# Does the 1/4 limit for low-field-side cyclotron absorption survive collisions?

**Question.** I have a 14 GHz hydrogen ion source that is fed from its minimum-field region. At the cyclotron resonance the relative field gradient is $a=$ 6 per m. In the linear-gradient tunnelling model with uniform density, a right-hand wave incident from the low-field side has the absorbed fraction $T(1-T)$, with $T=\exp[-\pi\omega_p^2/(\omega c|a|)]$. One pass can therefore absorb at most 1/4 of the incident power. The derivation takes the electrons as collisionless. Where exactly does that enter, and what happens to the limit if I put collisions back?

---

**Answer.** Collisions leave $T$ unchanged but weaken the reflected wave. With a constant electron collision frequency $\nu$, the absorbed fraction becomes

$$A=1-T-(1-T)^2e^{-4\delta},\qquad \delta=\frac{\nu}{c|a|},$$

and the limit 1/4 becomes $e^{4\delta}/4$, provided $4\delta<\ln 2$. For your gradient and an assumed $\nu$ of 3.0 × 10⁶ s⁻¹, that is 0.2517 instead of 0.25. At high density the same correction can exceed the whole collisionless absorption.

## The wave equation with collisions

The premises are cold electrons, immobile ions, uniform density, propagation along the magnetic field, and a friction force $-m\nu\mathbf v$ on each electron. Fields vary as $e^{-i\omega t}$. Let $\omega_c=eB/m>0$, and let $z$ increase towards low field:

$$\omega_c(z)=\omega(1-az),\qquad a>0.$$

For the right-hand field $E(\hat x+i\hat y)$, with the magnetic field along $+\hat z$, the equation of motion gives

$$v=\frac{-ieE}{m(\omega-\omega_c+i\nu)}.$$

Inserting the current $-nev$ into the wave equation, with $k_0=\omega/c$, gives

$$\frac{d^2E}{dz^2}+k_0^2\left[1-\frac{\omega_p^2}{\omega(\omega-\omega_c+i\nu)}\right]E=0.$$

Now define

$$x=k_0z,\qquad \zeta=x+i\delta,\qquad \eta=\frac{\omega_p^2}{\omega ca},\qquad \delta=\frac{\nu}{ca}.$$

The equation becomes

$$E''+\left(1-\frac{\eta}{\zeta}\right)E=0 .$$

Collisions have done one thing: the physical path is no longer the real axis through the pole at $\zeta=0$, but a parallel line above it.

**This is where the collisionless assumption enters.** The usual derivation lets $\delta\to0^+$. The sign of $\delta$ selects the side on which the pole is passed, and then its magnitude is dropped. I keep the magnitude.

## Solving it with one integral

Try

$$E(\zeta)=\zeta\int_C e^{-\zeta p}\phi(p)\,dp,\qquad \phi(p)=\left(\frac{1+ip}{1-ip}\right)^{-i\eta/2}.$$

Since $(1+p^2)\phi'=\eta\phi$, the integrand satisfies

$$\left[\partial_\zeta^2+1-\frac{\eta}{\zeta}\right]\zeta e^{-\zeta p}\phi=-\frac{d}{dp}\left[(1+p^2)e^{-\zeta p}\phi\right].$$

So $E$ is a solution if the bracket on the right vanishes at both ends of $C$. It does so at $p=\pm i$, and at infinity where $\mathrm{Re}(\zeta p)\to+\infty$.

Choose $\phi$ so that both $1+ip$ and $1-ip$ have zero argument on the segment between $i$ and $-i$. For $\zeta$ on the positive imaginary axis, take three paths to infinity:

- $C_L$ starts at $i$ and runs to the lower left, passing $-i$ on its left.
- $C_R$ starts at $i$ and runs to the lower right, passing $-i$ on its right.
- $C_0$ starts at $-i$ and runs to the lower right, on the same branch of $\phi$ as $C_R$.

Rotating these rays without crossing a branch point continues the solutions along the line $\mathrm{Im}\,\zeta=\delta$. Far to the left, $C_L$ can leave $i$ horizontally to the left. Far to the right, $C_R$ and $C_0$ can leave their starting points horizontally to the right. Watson's lemma then gives

$$E_L,\,E_R\simeq \Gamma\!\left(1-\tfrac{i\eta}{2}\right)\left(\tfrac{i}{2}\right)^{-i\eta/2}\zeta^{i\eta/2}e^{-i\zeta},$$

$$E_0\simeq \Gamma\!\left(1+\tfrac{i\eta}{2}\right)\left(\tfrac{-i}{2}\right)^{i\eta/2}\zeta^{-i\eta/2}e^{i\zeta},$$

with $\pm i=e^{\pm i\pi/2}$. The first form holds for $E_L$ on the left and for $E_R$ on the right.

A wave $e^{-i\zeta}$ travels towards negative $x$. Thus $E_L$ is the solution we need: on the high-field side it contains the transmitted wave alone.

To read off its content on the low-field side, bend both $C_L$ and $C_R$ so that they first run from $i$ to $-i$ and then to infinity. The first legs are identical and cancel in the difference. On the second legs, the argument of $1-ip$ is larger by $2\pi$ for $C_L$, which multiplies $\phi$ by $e^{-\pi\eta}$. Hence

$$E_L=E_R-(1-e^{-\pi\eta})E_0 .$$

## Reading off the powers

The constant prefactors of $E_R$ and $E_0$ have equal modulus. The factor $\zeta^{i\eta/2}$ has modulus 1 far to the right, where $\arg\zeta\to0$, and $e^{-\pi\eta/2}$ far to the left, where $\arg\zeta\to\pi$.

The exponentials carry the collisions:

$$|e^{-i\zeta}|=e^{\delta},\qquad |e^{i\zeta}|=e^{-\delta}.$$

Incident and transmitted amplitudes share the factor $e^{\delta}$, so it cancels from their ratio. The reflected amplitude has $e^{-\delta}$, so its ratio to the incident one acquires $e^{-2\delta}$. The refractive index tends to 1 on both sides, so squared amplitude ratios are power ratios:

$$T=e^{-\pi\eta},\qquad R=(1-T)^2e^{-4\delta}.$$

Then $A=1-T-R$ is the formula at the top. Setting $\delta=0$ returns $T(1-T)$.

## Two checks

**Heat deposited at the pole.** For $\delta\to0^+$, the flux $\mathrm{Im}(E^*E')$ drops by $\pi\eta|E(0)|^2$ across the resonance. From the integral, $E_L(0)$ equals $\phi$ at the far end of $C_L$, which is $e^{-\pi\eta/2}$. Dividing by the squared incident amplitude gives

$$A=\frac{\pi\eta\,e^{-3\pi\eta/2}}{|\Gamma(1-i\eta/2)|^2}=T(1-T),$$

where $|\Gamma(1-i\eta/2)|^2=(\pi\eta/2)/\sinh(\pi\eta/2)$. This route does not use the reflected wave.

**Weak coupling at finite $\delta$.** To first order in $\eta$, the outgoing Green function $e^{i|x-x'|}/(2i)$ gives the reflection amplitude

$$r_1=\frac{\eta}{2i}\int_{-\infty}^{\infty}\frac{e^{-2ix}}{x+i\delta}\,dx=-\pi\eta\,e^{-2\delta}.$$

The contour is closed in the lower half-plane, around the pole at $x=-i\delta$. The full result $(1-T)e^{-2\delta}$ has the same modulus to this order, including the collisional factor.

## The first correction

Expanding in $\delta$ at fixed density,

$$A=T(1-T)+4\delta(1-T)^2+O(\delta^2).$$

The correction is positive and equals the power removed from the reflected wave.

For the new limit, put $u=1-T$, so that $A=u-e^{-4\delta}u^2$. The maximum lies at $u=e^{4\delta}/2$, which is below 1 if $4\delta<\ln2$. There

$$A_{\max}=\frac{e^{4\delta}}{4}=\frac14+\delta+O(\delta^2),\qquad T_{\rm opt}=1-\frac{e^{4\delta}}{2}.$$

Within this model, then, any nonzero collision frequency lifts the limit above 1/4. The lift depends on $\nu/(c|a|)$: the collision frequency times the time light takes to cross the gradient length $1/|a|$. At fixed $\nu$ and $a$, the microwave frequency drops out of it.

## How large is it in your source?

You gave no collision frequency, so the values of $\nu$ below are assumed parameters of the model. The base value is 3.0 × 10⁶ s⁻¹, and the other rows use ten and thirty times that.

| $\nu$ (s⁻¹) | $4\delta$ | $1/4+\delta$ | $e^{4\delta}/4$ | $T_{\rm opt}$ |
|---|---|---|---|---|
| 3.0 × 10⁶ | 0.00667 | 0.2517 | 0.2517 | 0.497 |
| 3.0 × 10⁷ | 0.0667 | 0.2667 | 0.2672 | 0.466 |
| 9.0 × 10⁷ | 0.200 | 0.3000 | 0.3054 | 0.389 |

For the base value, the limit rises by 0.669 % of itself. The collisionless optimum, $T=1/2$, lies at an electron density of 1.10 × 10¹⁶ m⁻³.

The picture changes at higher density. The collisionless term falls as $T$ falls, while the correction tends to $4\delta$. They are equal when

$$T=4\delta(1-T),\qquad\text{that is}\qquad T=\frac{4\delta}{1+4\delta}.$$

For the base $\nu$ this happens at 7.94 × 10¹⁶ m⁻³. Above that density, the first correction is larger than the result it corrects.

How does the absorbed fraction depend on density once collisions are included? The plot shows the full $A$ for the base $\nu$ and for ten times that value, together with the collisionless $T(1-T)$, all at 14 GHz and $a=$ 6 per m. Beyond the maximum the collisionless curve keeps falling, while the curves with collisions level off, at a higher value for the larger $\nu$.

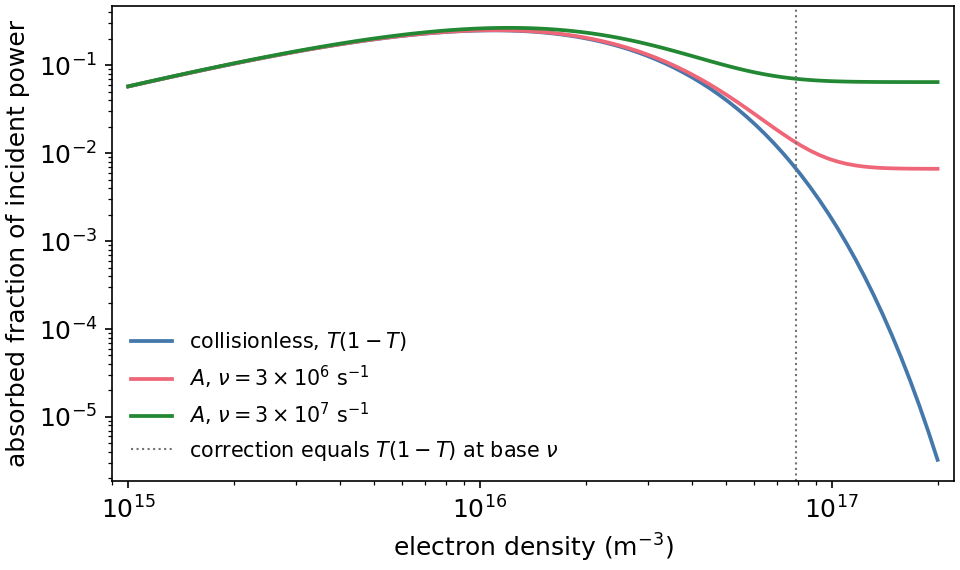

As an example, take an assumed density of 2.0 × 10¹⁷ m⁻³:

- collisionless fraction $T(1-T)$: 3.25 × 10⁻⁶
- first correction $4\delta(1-T)^2$: 0.00667
- full $A$: 0.00665

So the answer for your source depends on which question you ask. For the best single-pass absorption at the base $\nu$, collisions move the limit from 0.25 to 0.2517. For the absorption at the higher density of the example, they supply most of it, and $T(1-T)$ alone gives the wrong size.